\section{Flat-band shift from radiation-trapped holes}

Holes trapped in the insulator of a metal--insulator--semiconductor capacitor shift its flat-band voltage in proportion to the first moment of their depth distribution, taken about the gate. This result follows from Gauss's law under the premises below.

\subsection{Premises and conventions}

The coordinate $x$ is normal to the layers. The gate fills $x<0$, the insulator $0<x<d$ and the semiconductor $x>d$. We use SI units and write $q>0$ for the elementary charge. The electrostatic potential $\phi$ is zero in the neutral bulk of the semiconductor, and the field is $\mathcal{E}=-d\phi/dx$. The surface potential is $\psi_s=\phi(d)$. Charges $Q$ and capacitances $C$ are per unit area, and the gate voltage $V_G$ is measured relative to the semiconductor bulk.

\begin{enumerate}
\item The structure is planar and laterally uniform. Charge is described by continuous densities that are functions of $x$.
\item The insulator is a linear, homogeneous dielectric of permittivity $\varepsilon=\kappa\varepsilon_0$ and carries no current during the measurement. The exposure changes neither $d$ nor $\varepsilon$.
\item The gate is a metal whose charge $Q_G$ lies on the plane $x=0$. Its work function is $W_M$, and that of the neutral semiconductor is $W_S$. Potential steps due to interface dipoles are included in $W_M$, so that $\phi$ is continuous. The exposure changes neither work function.
\item The semiconductor is semi-infinite, uniformly doped, nondegenerate and in equilibrium at temperature $T$. Its dopants are fully ionized, its permittivity is $\varepsilon_s$, and its bulk hole and electron densities are $p_b$ and $n_b$. The exposure changes none of these properties.
\item The light creates electron--hole pairs in the insulator. The electrons either recombine or leave the film, and holes remain trapped with number density $n(x)\ge 0$. The charge density in the insulator is then
\begin{equation}
\rho(x)=\rho_0(x)+q\,n(x),
\label{eq:fb-rho}
\end{equation}
where $\rho_0$ is the charge density before exposure. Both terms stay fixed while the gate voltage is varied, and the interface has no states whose charge depends on that voltage.
\end{enumerate}

The flat-band voltage $V_{FB}$ is defined as the gate voltage at which $\psi_s=0$. Its shift $\Delta V_{FB}$ is the value after exposure minus the value before.

\subsection{Gate voltage and gate potential}

The applied voltage fixes the difference between the Fermi levels of the semiconductor and the metal,
\begin{equation}
qV_G=E_{F,S}-E_{F,M}.
\end{equation}
Each Fermi level lies one work function below the local vacuum level, which varies with position as $E_{\mathrm{vac}}(x)=E_\infty-q\phi(x)$, with $E_\infty$ its value in the semiconductor bulk. Hence $E_{F,S}=E_\infty-W_S$ and $E_{F,M}=E_\infty-q\phi(0)-W_M$. Subtraction gives
\begin{equation}
V_G=V_{MS}+\phi(0),\qquad V_{MS}=\frac{W_M-W_S}{q}.
\label{eq:fb-contact}
\end{equation}
The potential $\phi(0)$ is the sum of the drop $\psi_s$ in the semiconductor and the drop across the insulator.

\subsection{Charge in the semiconductor}

Let $y=q\phi/k_BT$. By premise 4 the local hole and electron densities are $p_be^{-y}$ and $n_be^{y}$. Neutrality of the bulk requires the ionized dopants to carry the charge density $-q(p_b-n_b)$, so the net charge density is
\begin{equation}
\rho_s(\phi)=q\left[p_b\left(e^{-y}-1\right)-n_b\left(e^{y}-1\right)\right].
\label{eq:fb-rhos}
\end{equation}
Its sign is opposite to that of $\phi$. Multiply Poisson's equation, $\varepsilon_s\,d^2\phi/dx^2=-\rho_s$, by $d\phi/dx$ and integrate from the bulk, where potential and field both vanish. This gives
\begin{equation}
\frac{\varepsilon_s}{2}\,\mathcal{E}^2=-\int_0^{\phi}\rho_s(\phi')\,d\phi'=k_BT\,G(y),
\end{equation}
with
\begin{equation}
G(y)=p_b\left(e^{-y}+y-1\right)+n_b\left(e^{y}-y-1\right).
\end{equation}
Since $e^z>1+z$ for real $z\neq0$, $G$ is positive for $y\ne0$. The field therefore cannot vanish where $\phi\neq0$. The potential approaches its bulk value monotonically, and $\mathcal{E}$ has the sign of $\phi$. Gauss's law applied to the whole semiconductor gives its charge as $Q_s=-\varepsilon_s\mathcal{E}(d^+)$, that is,
\begin{equation}
Q_s(\psi_s)=-\operatorname{sgn}(\psi_s)\sqrt{2\varepsilon_sk_BT\,G\!\left(\frac{q\psi_s}{k_BT}\right)}.
\label{eq:fb-Qs}
\end{equation}
This function does not contain the insulator charge, and $Q_s(0)=0$. At flat band the semiconductor thus holds neither net charge nor field.

Define the semiconductor capacitance $C_s=-dQ_s/d\psi_s$. Differentiating $Q_s^2=-2\varepsilon_s\int_0^{\psi_s}\rho_s\,d\phi$ gives $C_s=\varepsilon_s\rho_s(\psi_s)/Q_s$ for $\psi_s\neq0$, which is positive because $\rho_s$ and $Q_s$ have the same sign. Near flat band $G=\tfrac12(p_b+n_b)y^2+O(y^3)$, and Eq.~\eqref{eq:fb-Qs} yields
\begin{equation}
C_s(0)=\frac{\varepsilon_s}{L_D},\qquad
L_D=\sqrt{\frac{\varepsilon_sk_BT}{q^2(p_b+n_b)}},
\label{eq:fb-Debye}
\end{equation}
where $L_D$ is the Debye length.

\subsection{Potential drop across the insulator}

We count all fixed charge as lying inside the insulator; a sheet at the interface is treated later as a limit. The displacement field is then continuous at $x=d$, so that $\varepsilon\mathcal{E}(d^-)=\varepsilon_s\mathcal{E}(d^+)=-Q_s$. Integrating Gauss's law, $\varepsilon\,d\mathcal{E}/dx=\rho$, from $x$ to $d$ gives
\begin{equation}
\varepsilon\,\mathcal{E}(x)=-Q_s-\int_x^d\rho(x')\,dx'.
\label{eq:fb-field}
\end{equation}
A second integration gives the drop across the film,
\begin{equation}
\phi(0)-\psi_s=\int_0^d\mathcal{E}\,dx
=-\frac{Q_s}{C_{ox}}-\frac1\varepsilon\int_0^d dx\int_x^d\rho(x')\,dx',
\label{eq:fb-drop}
\end{equation}
where $C_{ox}=\varepsilon/d$. The double integral extends over the triangle $0<x<x'<d$. Exchanging the order of integration, we find
\begin{equation}
\int_0^d dx\int_x^d\rho(x')\,dx'
=\int_0^d dx'\,\rho(x')\int_0^{x'}dx
=\int_0^d x'\rho(x')\,dx'.
\label{eq:fb-swap}
\end{equation}
Equations~\eqref{eq:fb-contact}, \eqref{eq:fb-drop} and \eqref{eq:fb-swap} combine into the relation between gate voltage and surface potential:
\begin{equation}
V_G=V_{MS}+\psi_s-\frac{Q_s(\psi_s)}{C_{ox}}-\frac1\varepsilon\int_0^d x\,\rho(x)\,dx.
\label{eq:fb-VG}
\end{equation}

\subsection{The shift for an arbitrary profile}

Setting $\psi_s=0$, and hence $Q_s=0$, in Eq.~\eqref{eq:fb-VG} gives
\begin{equation}
V_{FB}=V_{MS}-\frac1\varepsilon\int_0^d x\,\rho(x)\,dx.
\label{eq:fb-VFB}
\end{equation}
Insert Eq.~\eqref{eq:fb-rho} and subtract the value before exposure. The terms $V_{MS}$ and $\rho_0$ cancel by premises 2, 3 and 5, leaving
\begin{equation}
\Delta V_{FB}=-\frac q\varepsilon\int_0^d x\,n(x)\,dx.
\label{eq:fb-shift}
\end{equation}
The doping, the temperature and the work functions have dropped out. In terms of the areal density $N$ of trapped holes and their centroid $\bar x$,
\begin{equation}
N=\int_0^d n\,dx,\qquad \bar x=\frac1N\int_0^d x\,n\,dx,
\end{equation}
the shift reads
\begin{equation}
\Delta V_{FB}=-\frac{qN\bar x}{\varepsilon}=-\frac{qN}{C_{ox}}\,\frac{\bar x}{d}.
\label{eq:fb-centroid}
\end{equation}
Because $n\ge0$, the centroid lies between $0$ and $d$, and the shift lies between $-qN/C_{ox}$ and zero.

The weight $x$ has a direct meaning. Equation~\eqref{eq:fb-field} at $x=0$ gives the gate charge,
\begin{equation}
Q_G=\varepsilon\,\mathcal{E}(0^+)=-Q_s-\int_0^d\rho\,dx.
\label{eq:fb-QG}
\end{equation}
At flat band $Q_s=0$ both before and after exposure, so the gate takes up the whole countercharge $-qN$. A slice of holes with charge $qn\,dx$ at depth $x$ and its countercharge produce a field $-qn\,dx/\varepsilon$ between them and none beyond the slice. This field acts over the distance $x$, which gives the integrand of Eq.~\eqref{eq:fb-shift}.

\subsection{Translation of the capacitance curve}

Subtracting Eq.~\eqref{eq:fb-VFB} from Eq.~\eqref{eq:fb-VG} gives
\begin{equation}
V_G-V_{FB}=\psi_s-\frac{Q_s(\psi_s)}{C_{ox}}.
\end{equation}
The right side has the positive derivative $1+C_s/C_{ox}$ with respect to $\psi_s$ and does not contain $n$. The surface potential is therefore a single-valued function of $V_G-V_{FB}$, and it is the same function before and after exposure. Any voltage defined by a prescribed surface potential, such as a threshold voltage, moves by $\Delta V_{FB}$.

Since $\rho$ is fixed, Eq.~\eqref{eq:fb-QG} gives $dQ_G=C_s\,d\psi_s$, while $dV_G=(1+C_s/C_{ox})\,d\psi_s$. The quasi-static capacitance $C=dQ_G/dV_G$ thus obeys $1/C=1/C_{ox}+1/C_s(\psi_s)$, and the curve $C(V_G)$ is translated by $\Delta V_{FB}$ without change of shape. By Eq.~\eqref{eq:fb-Debye}, its flat-band point has the same capacitance before and after exposure,
\begin{equation}
C_{FB}=\left(\frac d\varepsilon+\frac{L_D}{\varepsilon_s}\right)^{-1}.
\label{eq:fb-CFB}
\end{equation}

\subsection{Uniform density and interface sheet}

For a constant density $n$ throughout the film, $N=nd$ and Eq.~\eqref{eq:fb-shift} gives
\begin{equation}
\boxed{\;\Delta V_{FB}^{\mathrm{unif}}=-\frac{qn}{\varepsilon}\int_0^d x\,dx=-\frac{q\,n\,d^2}{2\varepsilon}=-\frac{qN}{2C_{ox}}\;}
\label{eq:fb-uniform}
\end{equation}
Now confine the same areal charge to a layer of width $w\le d$ next to the semiconductor, with density $N/w$ for $d-w<x<d$ and zero elsewhere. Then
\begin{equation}
\Delta V_{FB}=-\frac{qN}{\varepsilon w}\int_{d-w}^d x\,dx=-\frac{qN}{\varepsilon}\left(d-\frac w2\right).
\end{equation}
The choice $w=d$ recovers Eq.~\eqref{eq:fb-uniform}. The limit $w\to0$ at fixed $N=nd$ describes a sheet at the interface:
\begin{equation}
\boxed{\;\Delta V_{FB}^{\mathrm{sheet}}=-\frac{qNd}{\varepsilon}=-\frac{q\,n\,d^2}{\varepsilon}=2\,\Delta V_{FB}^{\mathrm{unif}}\;}
\label{eq:fb-sheet}
\end{equation}
Both results hold under premises 1 to 5.

The factor of two can be traced in the field. By Eq.~\eqref{eq:fb-field}, the holes change the flat-band field in the film by
\begin{equation}
\Delta\mathcal{E}^{\mathrm{unif}}(x)=-\frac{qN}{\varepsilon}\left(1-\frac xd\right),\qquad
\Delta\mathcal{E}^{\mathrm{sheet}}(x)=-\frac{qN}{\varepsilon}.
\label{eq:fb-twofields}
\end{equation}
The two changes are equal at the gate. The first falls linearly in magnitude to zero at the semiconductor, whereas the second is constant, so the integral of the first over the film is half that of the second.

At fixed volume density the uniform shift scales as $d^2$; at fixed areal density both shifts scale as $d$. A measured shift determines the product $N\bar x$ and leaves its two factors undetermined. Interpreting the shift as that of an interface sheet gives the effective density
\begin{equation}
N_{\mathrm{eff}}=-\frac{C_{ox}\,\Delta V_{FB}}{q}=N\,\frac{\bar x}{d}\le N.
\label{eq:fb-Neff}
\end{equation}
This is a lower bound on the number of trapped holes per unit area, and it equals $N/2$ for a uniform profile.

\subsection{Profile left by absorbed light}

To connect $n(x)$ with the exposure we add four premises. First, the bare film is illuminated at normal incidence through the plane $x=0$, and the gate is applied afterwards without disturbing the charge. Second, a photon fluence $\Phi$ enters the film and is attenuated according to the Beer--Lambert law with a single absorption length $\lambda$. Third, no light returns from the semiconductor. Fourth, each absorbed photon leaves a trapped hole at the point of absorption with a constant probability $\eta$.

The fluence reaching depth $x$ is $\Phi e^{-x/\lambda}$. Its decrease per unit depth is the number of photons absorbed per unit volume, so
\begin{equation}
n(x)=\frac{\eta\Phi}{\lambda}\,e^{-x/\lambda},\qquad
N=\eta\Phi\left(1-e^{-u}\right),\qquad u=\frac d\lambda.
\label{eq:fb-exp}
\end{equation}
Integration by parts gives $\int_0^d x\,n\,dx=\eta\Phi\lambda\,[1-(1+u)e^{-u}]$. Dividing by $Nd$, we obtain
\begin{equation}
\frac{\bar x}{d}=g(u)=\frac1u-\frac1{e^u-1}
=\frac12-\frac12\left(\coth\frac u2-\frac2u\right).
\label{eq:fb-g}
\end{equation}
By Eq.~\eqref{eq:fb-centroid} the shift is
\begin{equation}
\Delta V_{FB}^{\mathrm{abs}}=2g(u)\,\Delta V_{FB}^{\mathrm{unif}},
\label{eq:fb-abs}
\end{equation}
where the uniform shift is taken at the same $N$. The partial-fraction expansion $\coth z=1/z+\sum_{k\ge1}2z/(z^2+\pi^2k^2)$, valid for real $z\ne0$, turns Eq.~\eqref{eq:fb-g} into
\begin{equation}
1-2g(u)=\sum_{k=1}^{\infty}\frac{4u}{u^2+4\pi^2k^2}.
\end{equation}
Each term is positive and smaller than $u/(\pi^2k^2)$. With $\sum_{k\ge1}k^{-2}=\pi^2/6$ it follows that
\begin{equation}
0<1-2g(u)<\frac u6.
\label{eq:fb-bound}
\end{equation}
The absorption profile thus gives a shift smaller in magnitude than the uniform one, by a fraction less than $d/(6\lambda)$. Equation~\eqref{eq:fb-uniform} is recovered as $d/\lambda\to0$.

\subsection{Numerical illustration}

Consider a silicon dioxide film of thickness $d=10\,\mathrm{nm}$ on silicon, exposed to the ultraviolet light of an argon plasma for $t=20\,\mathrm{s}$. We represent the oxide by a model insulator with an assumed relative permittivity $\kappa=3.9$, an assumed absorption length $\lambda=10\,\mathrm{nm}$ and an assumed trapping probability $\eta=0.001$. The photon flux entering the film is assumed to be $J=1.0 \times 10^{14}\,\mathrm{cm^{-2}\,s^{-1}}$. The capacitor is measured at $T=300\,\mathrm{K}$. For the silicon we take the static dielectric constant $\varepsilon_s/\varepsilon_0=11.7$ (compiled value, Ioffe Institute) and an assumed carrier density $p_b+n_b=1.0 \times 10^{17}\,\mathrm{cm^{-3}}$. The results that follow are those of this model.

The insulator capacitance is $C_{ox}=345\,\mathrm{nF/cm^2}$ and the Debye length is $L_D=12.9\,\mathrm{nm}$. By Eq.~\eqref{eq:fb-CFB} the flat-band point lies at $C_{FB}=0.699\,C_{ox}$. The fluence $\Phi=Jt=2.0 \times 10^{15}\,\mathrm{cm^{-2}}$ leaves, by Eq.~\eqref{eq:fb-exp}, an areal hole density $N=1.26 \times 10^{12}\,\mathrm{cm^{-2}}$.

Spread uniformly, these holes have the density $n=N/d=1.26 \times 10^{18}\,\mathrm{cm^{-3}}$, and Eq.~\eqref{eq:fb-uniform} gives
\begin{equation}
\Delta V_{FB}^{\mathrm{unif}}=-0.293\,\mathrm{V}.
\end{equation}
Placed at the silicon interface, the same holes give, by Eq.~\eqref{eq:fb-sheet},
\begin{equation}
\Delta V_{FB}^{\mathrm{sheet}}=-0.587\,\mathrm{V}.
\end{equation}
In both cases the flat-band field at the gate changes by $-qN/\varepsilon=-0.587\,\mathrm{MV/cm}$.

Left where the photons were absorbed, the holes have their centroid at $\bar x=4.18\,\mathrm{nm}$, and Eq.~\eqref{eq:fb-abs} gives
\begin{equation}
\Delta V_{FB}^{\mathrm{abs}}=-0.245\,\mathrm{V}.
\end{equation}
This is smaller in magnitude than the uniform shift by $16.4\,\%$, within the bound of $16.7\,\%$ set by Eq.~\eqref{eq:fb-bound}. Read as interface charge through Eq.~\eqref{eq:fb-Neff}, the shift of the absorption profile corresponds to $N_{\mathrm{eff}}=5.28 \times 10^{11}\,\mathrm{cm^{-2}}$ and that of the uniform profile to $N_{\mathrm{eff}}=6.32 \times 10^{11}\,\mathrm{cm^{-2}}$, the latter being half the areal density of holes in the film.

The thickness $d$ is varied in the figure, which shows the magnitudes of the three shifts at fixed $\kappa=3.9$, $\lambda=10\,\mathrm{nm}$ and $\eta\Phi=2.0 \times 10^{12}\,\mathrm{cm^{-2}}$, with $N$ taken from Eq.~\eqref{eq:fb-exp} at each thickness. For $d\ll\lambda$ all three grow as $d^2$, and the shift of the absorption profile merges with the uniform one. For $d\gg\lambda$ the number of holes saturates, so the sheet and uniform shifts grow only as $d$, still a factor of two apart, while that of the absorption profile, whose centroid stays near $\lambda$, levels off at $q\eta\Phi\lambda/\varepsilon=0.928\,\mathrm{V}$.

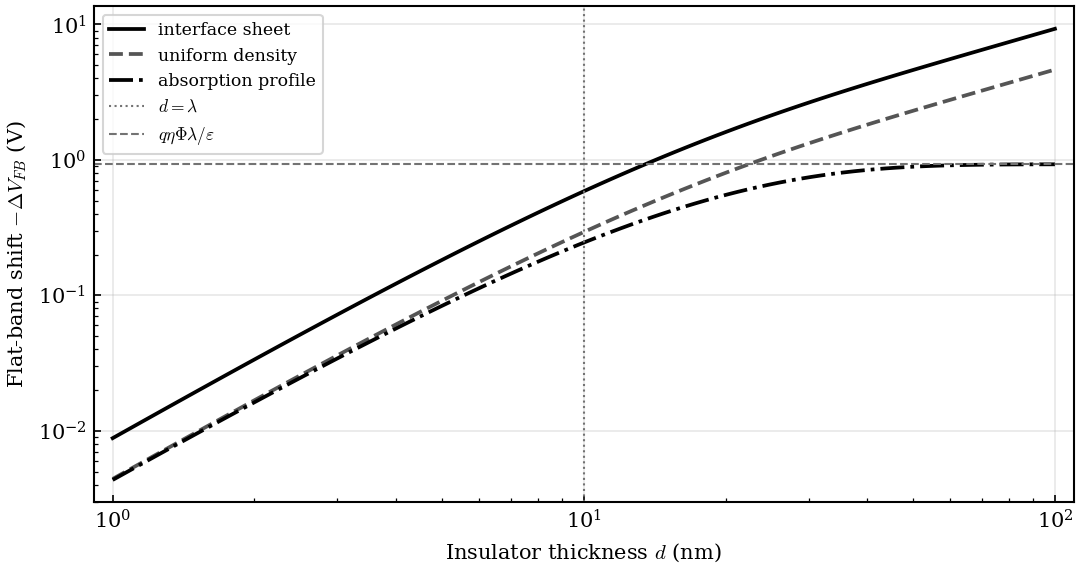

